\section*{Edge position averaged over a cut: what moves it, and which way}

\paragraph{Result.} Let $y(u)$ be the deviation of a line edge from its ensemble-mean position, at position $u$ along the line. It has zero mean, variance $s^2$ and covariance $s^2e^{-|u-v|/\xi}$ between points $u$ and $v$. The unweighted average $m$ of $y$ over a segment of length $L$ has variance
\begin{equation}
V=\frac{2s^2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right],
\label{eq:V}
\end{equation}
and the expected variance about $m$ within the segment is $W=s^2-V$.

\paragraph{Question.} A model EUV resist line crosses a cut whose width, measured along the line, is $L=$ 20~nm. The assumed roughness parameters are $s=$ 1.5~nm and $\xi=$ 15~nm. In which direction, and by what factor, does $V$ respond to each change below, made separately?
\begin{itemize}
\item[(a)] The cut width $L$ is doubled.
\item[(b)] The correlation length $\xi$ is doubled at fixed $s$.
\item[(c)] The correlation length $\xi$ is doubled at fixed $s^2\xi$.
\item[(d)] The roughness $s$ falls to 1.2~nm at fixed $\xi$.
\end{itemize}

\subsection*{Comments on the result}

\paragraph{Where the bracket comes from.} The variance of $m$ is the covariance averaged over all pairs of points in the segment. Pairs with separation between $d$ and $d+\mathrm{d}d$ carry the weight $2(L-d)\,\mathrm{d}d/L^2$, so
\begin{equation}
V=\frac{2s^2}{L^2}\int_0^L(L-d)\,e^{-d/\xi}\,\mathrm{d}d
=\frac{2s^2}{L^2}\left[\xi L-\xi^2\left(1-e^{-L/\xi}\right)\right].
\end{equation}
Taking out $\xi L$ gives \eqref{eq:V}. The derivation uses the covariance alone, so $y$ need not be Gaussian.

\paragraph{Why the remainder is the roughness inside the cut.} For each edge, expanding the square gives
\begin{equation}
\frac1L\int_0^L (y-m)^2\,\mathrm{d}u=\frac1L\int_0^L y^2\,\mathrm{d}u-m^2 .
\end{equation}
The ensemble average of the right-hand side is $s^2-V$. Thus $W$ is an average of variances, and $\sqrt W$ is the corresponding root-mean-square roughness.

\paragraph{One ratio carries the shape.} With $r=L/\xi$ and $t=d/L$,
\begin{equation}
V=s^2f(r),\qquad f(r)=2\int_0^1(1-t)\,e^{-rt}\,\mathrm{d}t .
\label{eq:f}
\end{equation}
The integrand falls as $r$ grows, so $f$ decreases from $f(0)=1$. From \eqref{eq:V}, on the other hand,
\begin{equation}
r f(r)=2\left[1-\int_0^1e^{-rt}\,\mathrm{d}t\right],
\end{equation}
which increases with $r$. Together the two statements give, for every $r>0$,
\begin{equation}
\frac12<\frac{f(2r)}{f(r)}<1 .
\label{eq:bound}
\end{equation}

\subsection*{Answer by reasoning}

\paragraph{(a) Wider cut: $V$ falls, by less than half.} Doubling $L$ doubles $r$, and \eqref{eq:bound} applies directly. The new mean is the average of two adjoining segment means. If these were uncorrelated, $V$ would halve; their positive correlation prevents this. Since $s$ is fixed, $W$ rises by the amount that $V$ loses.

\paragraph{(b) Longer correlation, same $s$: $V$ rises, by less than a factor of 2.} Here $r$ is halved, so \eqref{eq:bound} is read backwards. Roughness moves from $W$ into $V$.

\paragraph{(c) Longer correlation, same $s^2\xi$: $V$ falls.} The fixed quantity is half the spectral density at zero spatial frequency,
\begin{equation}
P(0)=\int_{-\infty}^{\infty}s^2e^{-|d|/\xi}\,\mathrm{d}d=2s^2\xi .
\end{equation}
Now $s^2$ is halved while $f$ rises by a factor between 1 and 2. The product falls to between one half and all of its former value. The sign is opposite to that in (b), so a prediction for $\xi$ must state what is held fixed. $W$ falls too, because both $s^2$ and $1-f$ decrease.

As $\xi$ grows, $V$ rises along the curve for fixed $s$ and falls along the curve for fixed $s^2\xi$; the two cross at the initial $\xi=$ 15~nm. Plotted is $V$ relative to its initial value for a cut of $L=$ 20~nm, with $s=$ 1.5~nm on the first curve and $s^2\xi$ held at its initial value on the second.

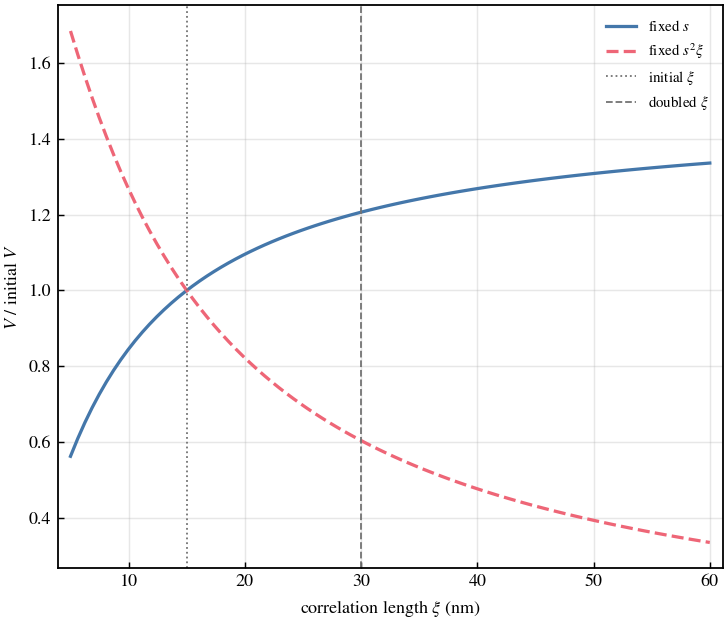

\paragraph{(d) Smaller $s$: $V$ and $W$ fall by the same factor.} The ratio $r$ is unchanged, so both scale as $s^2$.

\subsection*{Answer by calculation}

\paragraph{The correlation that sets (a).} For adjoining segments of length $L$, the covariance of the two means is
\begin{equation}
\frac{s^2}{L^2}\int_0^L\!\mathrm{d}u\int_L^{2L}\!\mathrm{d}v\;e^{-(v-u)/\xi}
=\frac{s^2}{r^2}\left(1-e^{-r}\right)^2 .
\end{equation}
Dividing by $V$ gives their correlation coefficient $\rho$, and the variance of the average of the two means follows:
\begin{equation}
\rho=\frac{(1-e^{-r})^2}{2(r-1+e^{-r})},\qquad
\frac{V(2L)}{V(L)}=\frac{1+\rho}{2}.
\end{equation}
Here $\rho=$ 0.454, so $V$ falls to 0.727 of its initial value.

\paragraph{All four changes.} Equation \eqref{eq:V} gives the following values. Lengths are in nm, and $V_0$ is the initial $V$.
\begin{center}
\begin{tabular}{lcccccc}
Case & $L$ & $\xi$ & $s$ & $\sqrt V$ & $\sqrt W$ & $V/V_0$\\
\hline
Initial & 20 & 15 & 1.5 & 1.23 & 0.860 & 1\\
(a) & 40 & 15 & 1.5 & 1.05 & 1.07 & 0.727\\
(b) & 20 & 30 & 1.5 & 1.35 & 0.653 & 1.21\\
(c) & 20 & 30 & 1.06 & 0.955 & 0.462 & 0.603\\
(d) & 20 & 15 & 1.2 & 0.983 & 0.688 & 0.640
\end{tabular}
\end{center}

The signs and bounds agree with the reasoning. In (a) and (b) the total roughness $s$ is the same, yet the placement error $\sqrt V$ of the averaged edge moves in opposite directions. A margin for that error therefore needs $L/\xi$ as well as $s$.